# How charge distorts the subband in a double-gate nanosheet

Dear colleague,

The body capacitance of a symmetric double-gate film with one degenerate subband is

$$\frac{1}{C_{\rm body}}=\frac{1}{q^2D}+\frac{t}{\varepsilon}\left[\frac{1}{12}+\frac{5}{8\pi^2}\right]$$

when the electrons keep the wave function of the empty film. This letter drops that one assumption. The charge then reshapes the wave function, and the first correction is linear in the sheet density and raises the capacitance.

## Premises and conventions

The film fills $0<z<t$, has hard walls and a uniform permittivity $\varepsilon$, and is so wide that its edges drop out. It contains no fixed charge. Both surfaces are at the same potential $\phi_s$. The elementary charge is $q>0$, and an electron has potential energy $-q\phi$. Electrons interact through the mean electrostatic potential alone. The temperature is taken to zero, and one subband is occupied, with a constant density of states $D$ per area and energy, spin and valleys included.

With $n$ electrons per sheet area, the two gates together supply the charge $Q=qn$. The body capacitance is $C_{\rm body}=dQ/d\phi_s$ at fixed Fermi level $E_F$, so it counts both gates and leaves out the gate insulators.

Let $x=z/t$, and let $m$ be the mass for motion across the film. Energies across the film are measured in units of

$$\epsilon_t=\frac{\hbar^2}{2mt^2},\qquad \lambda=\frac{q^2nt}{\varepsilon\,\epsilon_t}=\frac{2mq^2nt^3}{\varepsilon\hbar^2}.$$

The number $\lambda$ compares the electrostatic energy with the confinement energy. With the energy zero at the surface value $-q\phi_s$, the subband obeys

$$-\psi''+\lambda\,w\,\psi=e\,\psi,\qquad w''=-\rho,\qquad \rho=\psi^2,\qquad w(0)=w(1)=0,$$

where $\psi$ is real and normalised on $0<x<1$. The subband energy is $-q\phi_s+\epsilon_t e$. Filling the subband to the Fermi level gives

$$E_F+q\phi_s=\epsilon_t\,e(\lambda)+\frac{n}{D}.$$

Since $\epsilon_t\lambda=q^2nt/\varepsilon$, the derivative with respect to $Q$ is

$$\frac{1}{C_{\rm body}}=\frac{1}{q^2D}+\frac{t}{\varepsilon}\,\frac{de}{d\lambda}.$$

No assumption about the shape of $\psi$ has entered so far.

## Where the assumption enters

The empty film has $\psi_0=\sqrt2\sin\pi x$ and $e=\pi^2$. Its density $\rho_0=1-\cos2\pi x$ produces

$$w_0=\frac{x(1-x)}{2}+\frac{1-\cos2\pi x}{4\pi^2}.$$

Freezing the wave function means using $\psi_0$ at every density. The energy is then $e=\pi^2+\lambda K$, with $K=\int_0^1\rho_0w_0\,dx$. An integration by parts turns this into

$$K=\int_0^1(w_0')^2dx=\int_0^1\left(\frac12-x+\frac{\sin2\pi x}{2\pi}\right)^2dx=\frac1{12}+\frac5{8\pi^2}.$$

This is the bracket in the opening formula. The assumption therefore enters at one place: $de/d\lambda$ is replaced by its value $K$ at $\lambda=0$.

## The first correction

Now let the wave function respond. The potential $w_0$ is symmetric about the middle of the film, so it mixes $\psi_0$ with the modes $\sqrt2\sin k\pi x$ of odd $k$. Their matrix elements with $\psi_0$ are

$$w_{31}=-\frac{5}{16\pi^2},\qquad w_{k1}=-\frac{4k}{\pi^2(k^2-1)^2}\quad(k=5,7,\dots).$$

The unperturbed energies are $\pi^2k^2$. To first order in $\lambda$,

$$\psi=\psi_0-\lambda\sum_{k=3,5,\dots}\frac{w_{k1}}{\pi^2(k^2-1)}\sqrt2\sin k\pi x.$$

Two effects contribute to the energy at order $\lambda^2$.

1. **Response to the original potential.** Second-order perturbation theory gives $-\lambda^2S$, with
$$S=\sum_{k=3,5,\dots}\frac{w_{k1}^2}{\pi^2(k^2-1)}.$$

2. **Change of the potential itself.** The density changes by $\lambda\rho_1$, which adds $\lambda^2\int\rho_0\,w[\rho_1]\,dx$. Here $w[\rho_1]$ solves $w''=-\rho_1$ and vanishes at both walls. Two integrations by parts give $\int\rho_0w[\rho_1]dx=\int\rho_1w_0dx$. Inserting the first-order wave function makes this integral $-2S$.

The sum is

$$e(\lambda)=\pi^2+K\lambda-3S\lambda^2+O(\lambda^3).$$

Using second-order perturbation theory in a fixed potential would give a third of the quadratic term.

The sum $S$ has a closed form. Put $k=2j+1$ and $p=j(j+1)$, so that $k^2-1=4p$ and $k^2=4p+1$. If the general matrix element also held for $k=3$, then

$$\pi^6S\to\frac1{64}\sum_{j=1}^{\infty}\left(\frac4{p^4}+\frac1{p^5}\right)=\frac1{64}\left(\frac{5\pi^2}{3}-\frac{\pi^4}{45}-14\right),$$

by partial fractions with $\sum j^{-2}=\pi^2/6$ and $\sum j^{-4}=\pi^4/90$. For $k=3$ the general formula has $3/16$ where the true element has $5/16$. Correcting this term adds $(25-9)/(256\cdot8)=1/128$, and therefore

$$S=\frac{1}{64\pi^6}\left(\frac{5\pi^2}{3}-\frac{\pi^4}{45}-\frac{27}{2}\right).$$

Its value is 1.28 × 10⁻⁵. The corrected body capacitance follows from $de/d\lambda$:

$$\boxed{\frac1{C_{\rm body}}=\frac1{q^2D}+\frac t\varepsilon\left[\frac1{12}+\frac5{8\pi^2}-6S\lambda\right]+O(\lambda^2)}$$

The sign has a direct reading. Since $w_{31}$ is negative, the third mode enters $\psi$ with a positive coefficient. At the centre $\sin3\pi x=-1$, so this mode lowers the density there. Charge moves towards the gates, and less surface potential is needed for the next electron.

## The 5 nm silicon nanosheet

For $t=$ 5 nm I take a relative permittivity of 11.7, the compiled value for silicon at 300 K (Ioffe Institute), and assume that it also holds in the zero-temperature model. The remaining parameters are assumed: a mass across the film of 0.9 electron masses, an in-plane mass of 0.2 electron masses and a valley degeneracy $g_v=$ 2. The in-plane mass $m_\parallel$ sets $D=g_vm_\parallel/(\pi\hbar^2)$. The results below belong to this model film.

It is convenient to express each part of $1/C_{\rm body}$ as a length, by multiplying it by $\varepsilon$. The density-of-states term is 0.387 nm, and the frozen-wave-function term $Kt$ is 0.733 nm. The correction subtracts $6S\lambda t$:

| $n$ (cm⁻²) | $\lambda$ | $6S\lambda t$ (nm) | rise of $C_{\rm body}$ (%) |
|---|---|---|---|
| 10¹² | 45.7 | 0.0175 | 1.58 |
| 2 × 10¹² | 91.3 | 0.0349 | 3.22 |
| 4 × 10¹² | 183 | 0.0699 | 6.65 |

In the middle row, $C_{\rm body}$ goes from 0.0925 F/m² with the frozen wave function to 0.0955 F/m² with the correction.

The premise of one occupied subband must hold for these densities. To first order in $\lambda$, the second subband lies above the first by

$$\epsilon_t\left(3\pi^2-\frac{5\lambda}{16\pi^2}\right).$$

At the highest density in the table this is 40.3 meV, while the filling energy $n/D$ is 23.9 meV. The second subband stays empty.

## A check without expanding in $\lambda$

The values of $\lambda$ in the table exceed one, so the expansion needs a test at such a value. Keep the first and third modes, and solve for their mixture at full strength:

$$\psi=\sqrt2\,(\cos\theta\sin\pi x+\sin\theta\sin3\pi x).$$

Let $J(\theta)=\int_0^1\rho\,w[\rho]\,dx$ be the electrostatic integral for this density. Integration gives

$$J=\frac1{12}+\frac{a^2+b^2+d^2}{2}-\frac a\pi-\frac b{2\pi}-\frac d{3\pi},$$

$$a=\frac{\sin2\theta-\cos^2\theta}{2\pi},\qquad b=-\frac{\sin2\theta}{4\pi},\qquad d=-\frac{\sin^2\theta}{6\pi}.$$

The mixture makes $\pi^2(1+8\sin^2\theta)+\lambda J/2$ stationary. The factor $1/2$ appears because varying $J$ changes both the density and the potential it creates. The condition is

$$8\pi^2\sin2\theta+\frac\lambda2J'(\theta)=0,$$

and the subband energy is $e=\pi^2(1+8\sin^2\theta)+\lambda J$. Differentiating $e$ along the solution gives

$$\frac{de}{d\lambda}=J-\frac{\lambda J'^2}{4\left(16\pi^2\cos2\theta+\lambda J''/2\right)}.$$

For the middle row of the table, the solution is $\theta=$ 0.0367. The reduction $K-de/d\lambda$ is 0.00696, against 0.00699 from the first-order term $6S\lambda$. Their ratio is 0.996. Within the two-mode model, the first correction thus accounts for the response at this density, although $\lambda$ itself is large. The small mixing angle shows why: $\lambda$ enters the wave function multiplied by $|w_{31}|/(8\pi^2)$, which is 4.01 × 10⁻⁴.

Mixing the third mode into the first changes the density $\rho=\psi^2$, plotted here across the film for the frozen wave function and for the two-mode solutions at $n=$ 2 × 10¹² and 4 × 10¹² cm⁻². The thickness is 5 nm, the relative permittivity 11.7 and the mass across the film 0.9 electron masses. As $n$ grows, the density falls at the centre and rises on both sides, nearer the gates.

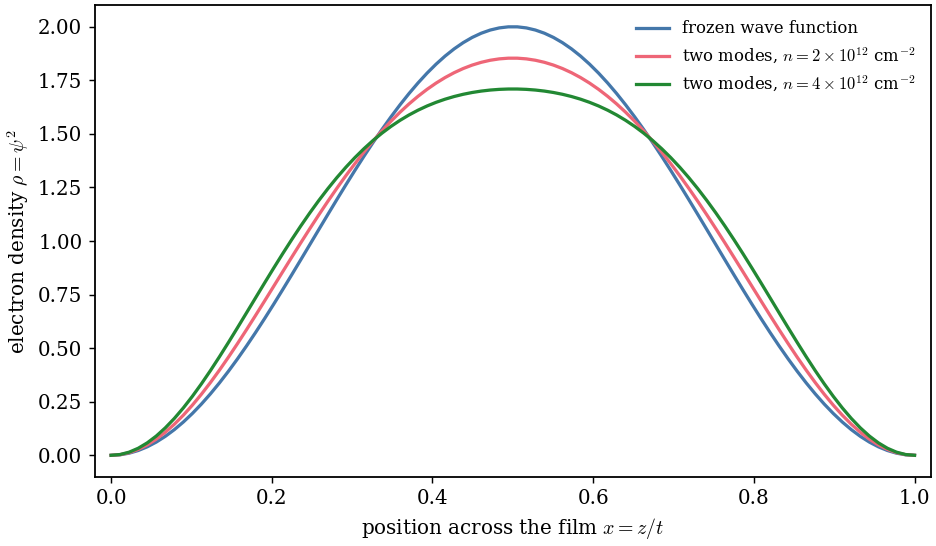

## What this changes in a measurement

The correction gives the inverse differential capacitance a slope in density:

$$\frac{d}{dn}\left(\frac1{C_{\rm body}}\right)=-\frac{12\,S\,m\,q^2t^4}{\varepsilon^2\hbar^2}$$

to first order. To this order $1/C_{\rm body}$ is a straight line in $n$, and its intercept at $n=0$ is the opening formula.

If you divide the total charge by the total change of surface potential since the subband began to fill, the coefficient differs. Integrating the differential result from zero density gives

$$\frac{\Delta\phi_s}{Q}=\frac1{q^2D}+\frac t\varepsilon\left(K-3S\lambda\right)+O(\lambda^2).$$

The distortion term is half as large in this ratio as in the differential measurement at the same density.